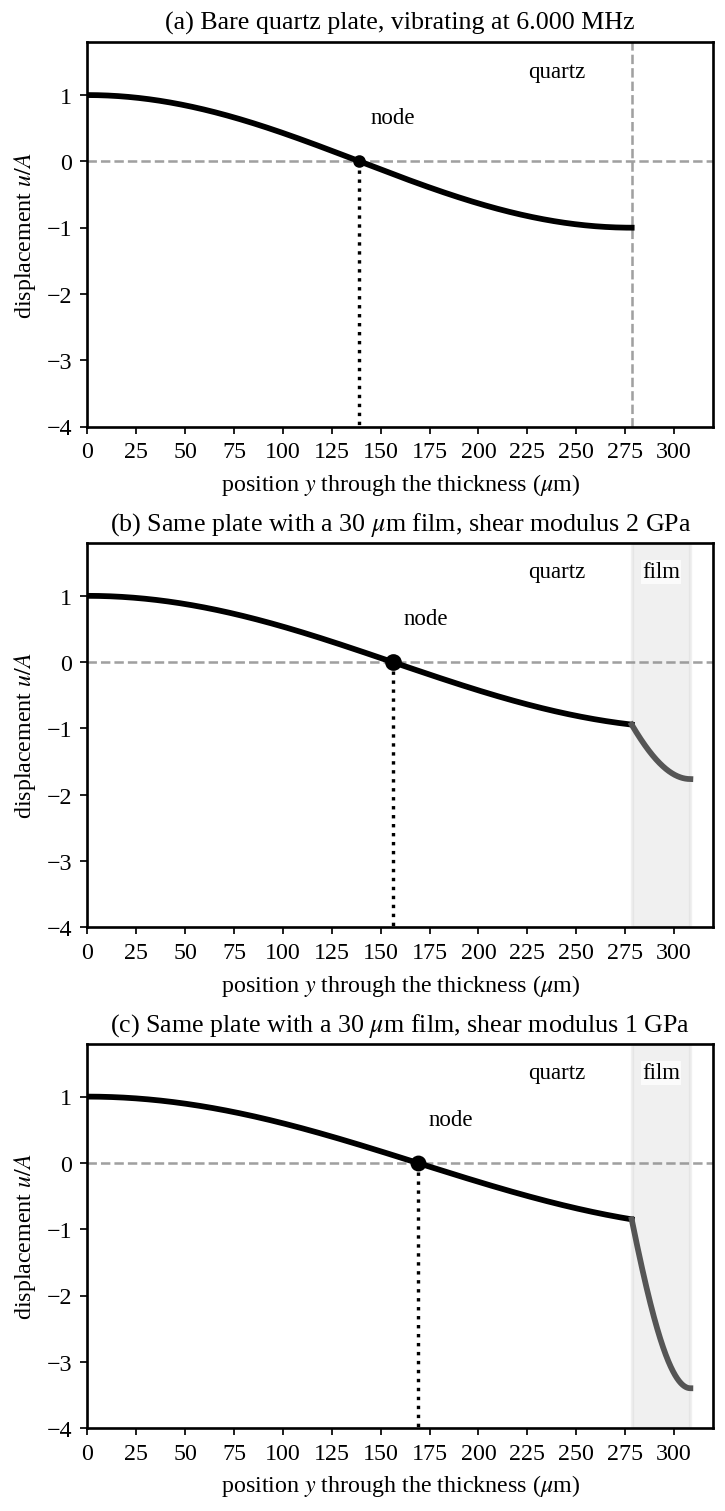

A slice of quartz can weigh a coating by how fast it vibrates. Its two faces slide sideways in opposite directions, millions of times a second, and a coating slows them down. Only the top panel states a frequency, but the other two can be worked out with a ruler.

The curves show how far each layer of material slides, compared with the uncoated face at the left. Somewhere inside the quartz is a layer that stays still, marked "node". From the free left face, where the curve is flat, to this still layer is always a quarter of a wavelength. Waves of this kind travel through quartz at a fixed speed, so a longer wavelength means a proportionally lower frequency.

In the bare plate, the still layer lies halfway through, about 139 µm from the left face, and the frequency is 6.000 MHz. In panel (b) it has moved to about 156 µm, so the frequency is

$$6.000\ \text{MHz}\times\frac{139}{156}\approx 5.3\ \text{MHz}.$$

Now follow the dotted line down in panel (c) and do the same. The drop from 6 MHz should come out roughly one and a half times as large as in (b).

Yet the two coatings weigh the same. They are equally thick and, in this calculation, equally dense. Only their stiffness differs: the one in (c) resists sideways deformation half as strongly. If the drop in frequency were simply converted into mass, the softer coating would seem much heavier than its equal.

The shaded strips show why. A perfectly rigid coating would ride along with the quartz, and its curve would run level across the strip. Here the curve plunges instead. In (b) the outer surface swings nearly twice as far as the quartz beneath it. Compare the two ends of the grey curve in (c) to find the factor for the softer film.

Shaking material back and forth over a greater distance at a given frequency takes a greater force, and the quartz has to supply it. The coating therefore pulls back as a heavier, rigid one would. The scale is responding to mass and softness together, and one frequency alone can't separate them.

These are ideal coatings, firmly attached and free of internal friction. They are also very thick, more than a tenth of the quartz, which makes the effect large enough to see. In a much thinner film, the outer surface hardly outruns the quartz, the grey curve would be almost level, and the drop in frequency again becomes a good measure of mass.